Atom-carried H₂–D₂ exchange: limits and scaling of the initial rate

LECTURER: Mix two streams, H₂ in N₂ and D₂ in N₂, at equal temperature and pressure. Each holds hydrogen molecules at density c and has reached dissociation–recombination balance. The mixture starts with [H₂] = fc, [D₂] = (1−f)c and no HD. Exchange then runs through

H + D₂ → HD + D (k₁)
D + H₂ → HD + H (k₂)

STUDENT: Doesn't mixing upset the atom pool A = [H] + [D]?

LECTURER: Not in this model. I assume the same constants for both isotopes and all collision partners, whose total density is n. Dissociation events occur at rate k_d n c and recombination events at k_r n A², split among HH, HD and DD pairs as [H]² : 2[H][D] : [D]². Balance gives A = √(Kc), with K = k_d/k_r. Mixing changes neither c nor A, so the balance survives.

STUDENT: But [H]/[D] starts at f/(1−f). Why use a steady ratio?

LECTURER: Write a = k₁[D₂], b = k₂[H₂] and S = a + b. In a long chain propagation dominates, so d[D]/dt = a[H] − b[D]. The ratio relaxes with time constant 1/S to

θ = [H]/[D] = b/a = k₂[H₂]/(k₁[D₂]).

HD forms no faster than SA, so at most A of it appears within 1/S. Take A ≪ [H₂], [D₂], and stay at times when [HD] is also far below both. Reactions of HD then drop out, and

R = d[HD]/dt = a[H] + b[D] = 2k₁k₂[H₂][D₂]A/(k₁[D₂] + k₂[H₂]).

STUDENT: k₁c² already has the dimensions of a rate. So the order is two.

LECTURER: Dimensions leave more freedom than that. With κ = k₂/k₁ they give R/(k₁c²) = G(κ, f, K/c), and K/c can carry any power. The mechanism fixes it:

G = 2Φ√(K/c), Φ = κf(1−f)/(1−f+κf).

At fixed temperature and composition, R ∝ c^(3/2). At fixed c and f, extra N₂ leaves R unchanged.

STUDENT: Then a huge k₂ should give a huge rate.

LECTURER: It runs into the other step. At fixed A:

θ ≪ 1: R = 2k₂[H₂]A(1 − θ + …)
θ ≫ 1: R = 2k₁[D₂]A(1 − 1/θ + …)

The slower step sets the rate. The asymptotes cross at θ = 1, or f = 1/(1+κ), where R is half of either.

STUDENT: So the best mixture sits at that crossover?

LECTURER: Only if κ = 1. Use 1/Φ = 1/(κf) + 1/(1−f). Setting its derivative to zero gives f = 1/(1+√κ) and Φ = κ/(1+√κ)². At the ends, Φ = κf(1 − κf + …) as f → 0, and Φ = (1−f)[1 − (1−f)/κ + …] as f → 1.

Setting the derivative of 1/Φ to zero separates the best mixture from the crossover, as the plot of Φ against f shows for fixed κ = 2, together with the lower of the two asymptotes κf and 1−f. The full curve joins the asymptote at both ends and falls to half of it at the crossover. Its own maximum is rounded and lies at larger f.

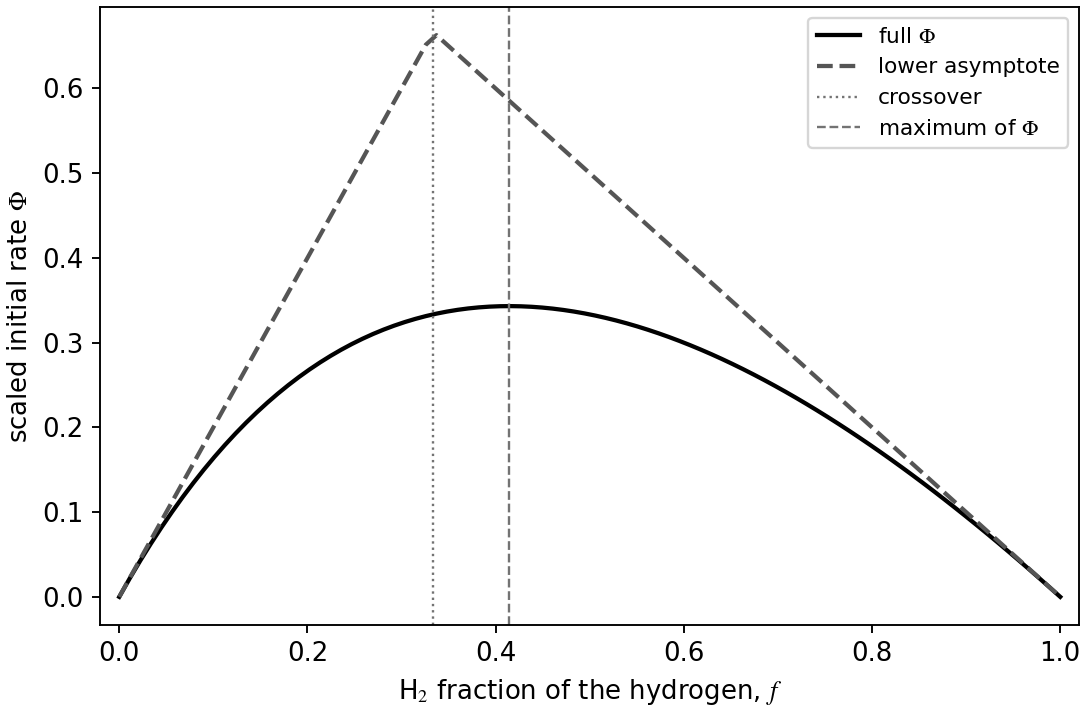

STUDENT: For θ ≪ 1, then, R is first order in H₂ and zero order in D₂.

LECTURER: You froze the pool. With A = √(Kc), the local orders are 1/(1+θ) + f/2 in H₂ and θ/(1+θ) + (1−f)/2 in D₂. They sum to 3/2 for every θ.

STUDENT: Recombination must spoil this at high density.

LECTURER: Let ε = 2k_r n A, the recombination frequency of one atom. Adding dissociation and recombination to the balance for D gives

[D]/A = [a + ε(1−f)]/(S + ε).

This is a weighted mean of the long-chain value a/S and the gas composition 1−f, with equal weights at ε = S. Counting HD from recombination too, the total rate is

small ε: R{1 + (ε/2)[(1/k₁ + 1/k₂)/c − 1/S] + …}
large ε: f(1−f)A{ε + 2c[k₁f + k₂(1−f)] + …}

A long chain therefore means ε ≪ k₁c and ε ≪ k₂c. At fixed composition ε/S grows as √n, and the leading large-ε term has order two. At the dilute end, A/c = √(K/c) reaches one at c = K, so the premise A ≪ c is lost there.

STUDENT: Put in numbers.

LECTURER: Take 1000 K, 1 atm, and mole fractions 0.05 H₂ and 0.05 D₂, the rest N₂. The assumed constants are k₁ = 10⁻¹² cm³/s, k₂ = 2 × 10⁻¹² cm³/s, K = 40 cm⁻³ and k_r = 10⁻³² cm⁶/s. The model gives:

c = 7.34 × 10¹⁷ cm⁻³
A = 5.42 × 10⁹ cm⁻³
θ = 2.00
R = 2.65 × 10¹⁵ cm⁻³ s⁻¹
1/S = 9.08 × 10⁻⁷ s
[H₂]/R = 138 s
ε/S = 7.22 × 10⁻¹⁰

STUDENT: θ exceeds one. May I use the large-θ formula?

LECTURER: Its corrected factor 1 − 1/θ is 0.500, against 0.667 for the full θ/(1+θ), so keep the full expression. The crossover lies at f = 0.333 and the maximum at f = 0.414. The equimolar mixture reaches 97.1 % of the maximum rate. Doubling the pressure at fixed composition multiplies R by 2.83.